\section*{The $J_1$--$J_2$ phase diagram of the fcc lattice}

\subsection*{Statement}

Spins of length $S$ occupy an fcc lattice with cubic edge $a$. Each spin is coupled by $J_1$ to its 12 nearest neighbours and by $J_2$ to its 6 next-nearest neighbours. Each pair is counted once, and a positive $J$ favours parallel spins:
\begin{equation}
H=-\sum_{\langle ij\rangle}J_{ij}\,\mathbf S_i\cdot\mathbf S_j ,\qquad
J(\mathbf k)=\sum_j J_{ij}\,e^{i\mathbf k\cdot(\mathbf r_j-\mathbf r_i)} .
\label{eq:H}
\end{equation}
In molecular-field theory the order that sets in on cooling has the wave vector $\mathbf Q$ at which $J(\mathbf k)$ is largest. Four cases cover the plane of $J_1$ and $J_2$ apart from the boundary lines:

\begin{center}
\begin{tabular}{llll}
Order & $\mathbf Q a/\pi$ & $J(\mathbf Q)$ & Region \\ \hline
ferromagnetic & $(0,0,0)$ & $12J_1+6J_2$ & $J_1>0,\ J_2>-J_1$ \\
type I & $(2,0,0)$ & $-4J_1+6J_2$ & $J_1<0,\ J_2>0$ \\
type III & $(2,1,0)$ & $-4J_1+2J_2$ & $J_1<0,\ J_1/2<J_2<0$ \\
type II & $(1,1,1)$ & $-6J_2$ & $J_2<J_1/2$ and $J_2<-J_1$
\end{tabular}
\end{center}

For $J_1<0$, type III therefore occupies $0<J_2/J_1<1/2$ and type II occupies $J_2/J_1>1/2$. The ordering temperature $T_N$ and the Curie--Weiss temperature $\theta$ are
\begin{equation}
k_BT_N=\frac{S(S+1)}{3}J(\mathbf Q),\qquad
k_B\theta=\frac{S(S+1)}{3}J(0).
\label{eq:T}
\end{equation}
If the order is known to be type II, the two temperatures give
\begin{equation}
J_1=\frac{k_B(\theta+T_N)}{4S(S+1)},\qquad
J_2=-\frac{k_BT_N}{2S(S+1)},
\label{eq:inv}
\end{equation}
and these couplings lie in the type II region if and only if $-5<\theta/T_N<1$. No choice of $J_1$ and $J_2$ gives $\theta<-5T_N$.

\subsection*{The smallest model: eight sites}

A periodic cluster of $N$ sites admits $N$ wave vectors, which form a group under addition modulo reciprocal-lattice vectors. In units of $\pi/a$ the reciprocal lattice contains $(4,0,0)$, $(2,2,2)$ and their equivalents. Twice the type III vector $(2,1,0)$ is equivalent to the type I vector $(0,2,0)$, and four times it is equivalent to zero. The type II vector $(1,1,1)$ has order two and is not a multiple of $(2,1,0)$. A cluster that admits all four orders thus needs at least eight sites, and eight suffice.

Write the lattice points as $(a/2)(m_1,m_2,m_3)$ with an even sum of the integers $m_i$. Points with the same labels
\begin{equation}
u=2m_1+m_2 \pmod 4,\qquad v=\tfrac12(m_1+m_2+m_3)\pmod 2
\label{eq:label}
\end{equation}
are identified. Inserting the 12 nearest and 6 next-nearest neighbour vectors into (\ref{eq:label}) and adding the couplings that lead to the same site gives the exchange matrix
\begin{equation}
J_{uv,u'v'}=2J_1(1-\delta_{uu'})+J_2(1-\delta_{vv'})\left(4\delta_{uu'}+2\delta_{u',u+2}\right),
\label{eq:M}
\end{equation}
with $u+2$ taken modulo 4. Each site is coupled by $2J_1$ to the six sites with another $u$. It is coupled in addition by $4J_2$ to its partner with the same $u$, and by $2J_2$ to one site with $u$ shifted by two.

The matrix is invariant under shifts of $u$ and $v$, so its eigenvectors are $i^{\,pu}(-1)^{qv}$ with $p=0,1,2,3$ and $q=0,1$. The sum of $i^{\,pu}$ over $u=1,2,3$ is $4\delta_{p0}-1$, and the sum of $(-1)^{qv}$ over $v$ is $2\delta_{q0}$. Hence
\begin{equation}
\lambda_{pq}=4J_1\,\delta_{q0}\,(4\delta_{p0}-1)+(-1)^qJ_2\left[4+2(-1)^p\right].
\label{eq:lam}
\end{equation}
The eight eigenvalues and real patterns with equal moments are:

\begin{center}
\begin{tabular}{llll}
$(p,q)$ & $\lambda_{pq}$ & Order & Signs of the moments \\ \hline
$(0,0)$ & $12J_1+6J_2$ & ferromagnetic & all $+$ \\
$(2,0)$ & $-4J_1+6J_2$ & type I & $(-1)^u$ \\
$(1,0),(3,0)$ & $-4J_1+2J_2$ & type III & $+,+,-,-$ for $u=0,1,2,3$ \\
$(0,1),(2,1)$ & $-6J_2$ & type II & $(-1)^v$ \\
$(1,1),(3,1)$ & $-2J_2$ & none of the four & not needed
\end{tabular}
\end{center}

The first four rows reproduce $J(\mathbf Q)$ of the infinite lattice.

\subsection*{Proof for the infinite lattice}

The infinite lattice admits every wave vector, so it remains to show that none of them exceeds the four listed. Let $x=\cos(k_xa/2)$, and define $y$ and $z$ likewise. With
\begin{equation}
P=xy+yz+zx,\qquad G=x^2+y^2+z^2,\qquad s=x+y+z,
\end{equation}
the sum in (\ref{eq:H}) becomes
\begin{equation}
J(\mathbf k)=4J_1P+4J_2G-6J_2 .
\label{eq:Jk}
\end{equation}
Since $x$, $y$ and $z$ lie between $-1$ and $1$, $0\le G\le3$. Two further bounds follow from
\begin{align}
2(1+P)&=(1+x)(1+y)(1+z)+(1-x)(1-y)(1-z)\ \ge 0,\\
2(G-P)&=(x-y)^2+(y-z)^2+(z-x)^2\ \ge 0 .
\end{align}
Let $J_{\rm F}$, $J_{\rm I}$, $J_{\rm II}$ and $J_{\rm III}$ denote the four values in the first table. Then, using $s^2=G+2P$,
\begin{align}
J_{\rm F}-J(\mathbf k)&=4J_1(G-P)+4(J_1+J_2)(3-G),\label{eq:cF}\\
J_{\rm I}-J(\mathbf k)&=-4J_1(1+P)+4J_2(3-G),\\
J_{\rm III}-J(\mathbf k)&=4(2J_2-J_1)(1+P)-4J_2\,s^2,\\
J_{\rm II}-J(\mathbf k)&=-2J_1s^2+(2J_1-4J_2)G\label{eq:c2a}\\
&=4J_1(G-P)-4(J_1+J_2)G .\label{eq:c2b}
\end{align}
In the region assigned to each order, every term on the right is non-negative. For type II, (\ref{eq:c2a}) serves for $J_1\le0$ and (\ref{eq:c2b}) for $J_1>0$.

Equality fixes the wave vector:
\begin{itemize}
\item Ferromagnetic: $G=3$ and $x=y=z$, which is $\mathbf k=0$ up to a reciprocal-lattice vector.
\item Type I: $G=3$ and $P=-1$, so the cosines are $\pm1$ with both signs present. These are the vectors equivalent to $(2,0,0)$.
\item Type III: $P=-1$ requires one cosine equal to $1$ and another equal to $-1$, and $s=0$ makes the third vanish. These are the vectors equivalent to $(2,1,0)$.
\item Type II: $G=0$, so all three cosines vanish. These are the vectors equivalent to $(1,1,1)$.
\end{itemize}
Here ``equivalent'' includes the cubic symmetry operations. The eight-site model and the infinite lattice therefore have the same largest eigenvalue $J_{\max}$ for every $J_1$ and $J_2$, boundaries included by continuity.

\subsection*{Proof of the temperatures}

Let $\mathbf m_i=\langle\mathbf S_i\rangle$. The molecular field $\mathbf h_i=\sum_jJ_{ij}\mathbf m_j$ gives a moment along $\mathbf h_i$ of size $S\,B_S(S|\mathbf h_i|/k_BT)$. The Brillouin function $B_S$ is concave for positive argument and has the initial slope $(S+1)/(3S)$. Thus $\mathbf m_i=c_i\mathbf h_i$ with $0<c_i\le c=S(S+1)/(3k_BT)$. For any periodic arrangement, sums over its cell obey
\begin{equation}
\frac1c\sum_i\mathbf m_i^2\ \le\ \sum_i\mathbf m_i\cdot\mathbf h_i\ \le\ J_{\max}\sum_i\mathbf m_i^2 .
\end{equation}
A non-zero solution hence requires $k_BT\le S(S+1)J_{\max}/3$. Conversely, take the sign pattern that belongs to $J_{\max}$, with moments of size $m$. It solves the equations if $m=S\,B_S(SJ_{\max}m/k_BT)$, which has a positive root below this temperature because the initial slope of the right side then exceeds one while the right side stays bounded. This proves the first part of (\ref{eq:T}).

For the second part, add a weak uniform field with energy $-b\sum_iS_i^z$ in the paramagnetic state. Then $m=c\,[b+J(0)m]$, so $m/b$ is proportional to $1/(T-\theta)$ with the stated $\theta$.

Solving (\ref{eq:T}) with $J(\mathbf Q)=-6J_2$ gives (\ref{eq:inv}). Inserting (\ref{eq:inv}) into $J_2<J_1/2$ gives $\theta>-5T_N$, and inserting it into $J_2<-J_1$ gives $\theta<T_N$. The general lower bound follows from the identity
\begin{equation}
J(0)+3J_{\rm III}+2J_{\rm II}=0 ,
\label{eq:sum}
\end{equation}
because neither $J_{\rm III}$ nor $J_{\rm II}$ exceeds $J_{\max}$, so that $J(0)\ge-5J_{\max}$.

\subsection*{Numbers for a model of MnO}

The manganese sites of rock-salt MnO form an fcc lattice. The N\'eel temperature compiled by Fischer (2009) for the type II phase is $T_N=118$ K. The model assumes $S=2.5$ and two alternative Curie--Weiss temperatures, $\theta=-550$ K (set A) and $\theta=-600$ K (set B). Equation (\ref{eq:inv}) and the eight-site eigenvalues give, in kelvin after division by $k_B$:

\begin{center}
\begin{tabular}{lrr}
Quantity & Set A & Set B \\ \hline
$J_1$ & $-12.3$ & $-13.8$ \\
$J_2$ & $-6.74$ & $-6.74$ \\
ferromagnetic & $-188.6$ & $-205.7$ \\
type I & $8.9$ & $14.6$ \\
type III & $35.9$ & $41.6$ \\
type II & $40.5$ & $40.5$ \\
fifth eigenvalue, $-2J_2$ & $13.5$ & $13.5$
\end{tabular}
\end{center}

In set A, $\theta/T_N=-4.66$ and $J_2/J_1=0.546$. Type II has the largest eigenvalue, so the inversion is consistent and returns the N\'eel temperature from which it started.

In set B, $\theta/T_N=-5.08$ lies below $-5$, and the formal result $J_2/J_1=0.490$ falls in the type III region. With these couplings the model orders as type III at $121.3$ K, above the temperature that was put in. By (\ref{eq:sum}), no other pair of couplings repairs this. At the given $T_N$, the model requires $\theta\ge-590$ K.

The two temperatures do not identify the order by themselves. If type III is assumed instead, (\ref{eq:T}) gives
\begin{equation}
J_1=\frac{k_B(\theta-3T_N)}{8S(S+1)},\qquad
J_2=\frac{k_B(\theta+3T_N)}{4S(S+1)},
\end{equation}
which lies in the type III region for $-5<\theta/T_N<-3$. The temperatures of set A then yield $J_1/k_B=-12.9$ K and $J_2/k_B=-5.60$ K, with $J_2/J_1=0.434$. Knowledge of the magnetic structure is what selects set A's type II couplings from these two solutions.

The plot below shows $\theta/T_N$ against $J_2/J_1$ for $J_1<0$, with $T_N$ calculated once for type III and once for type II order. At each ratio the upper curve belongs to the order that sets in, since its $T_N$ is higher, and the two curves cross at $J_2/J_1=1/2$ and $\theta/T_N=-5$. The line of set A meets the upper curve once on each side of the crossing, whereas the line of set B passes below the crossing and meets only the lower curve.

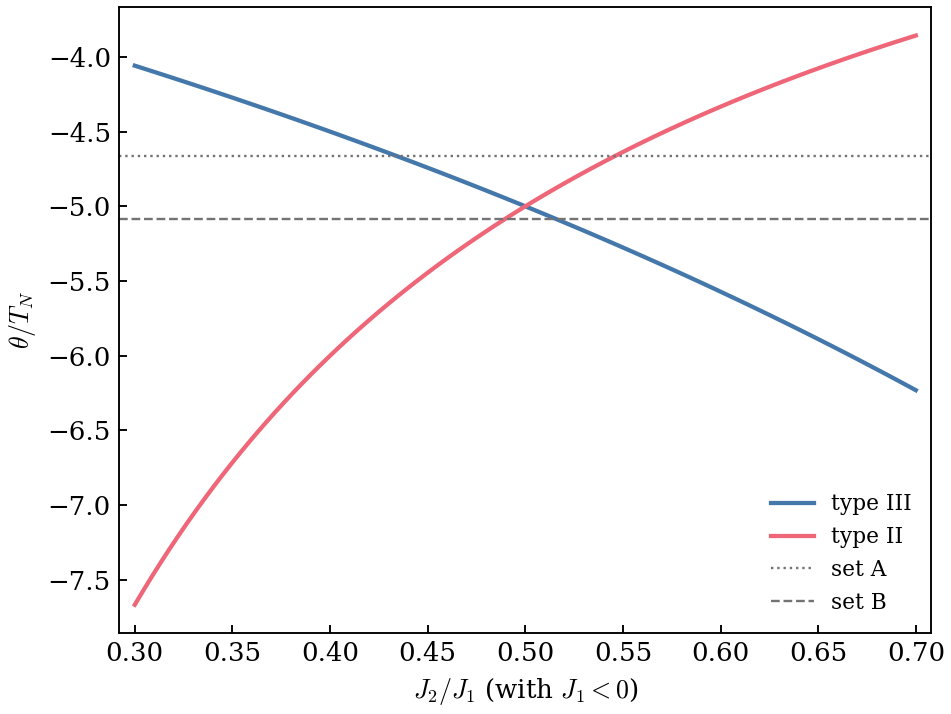

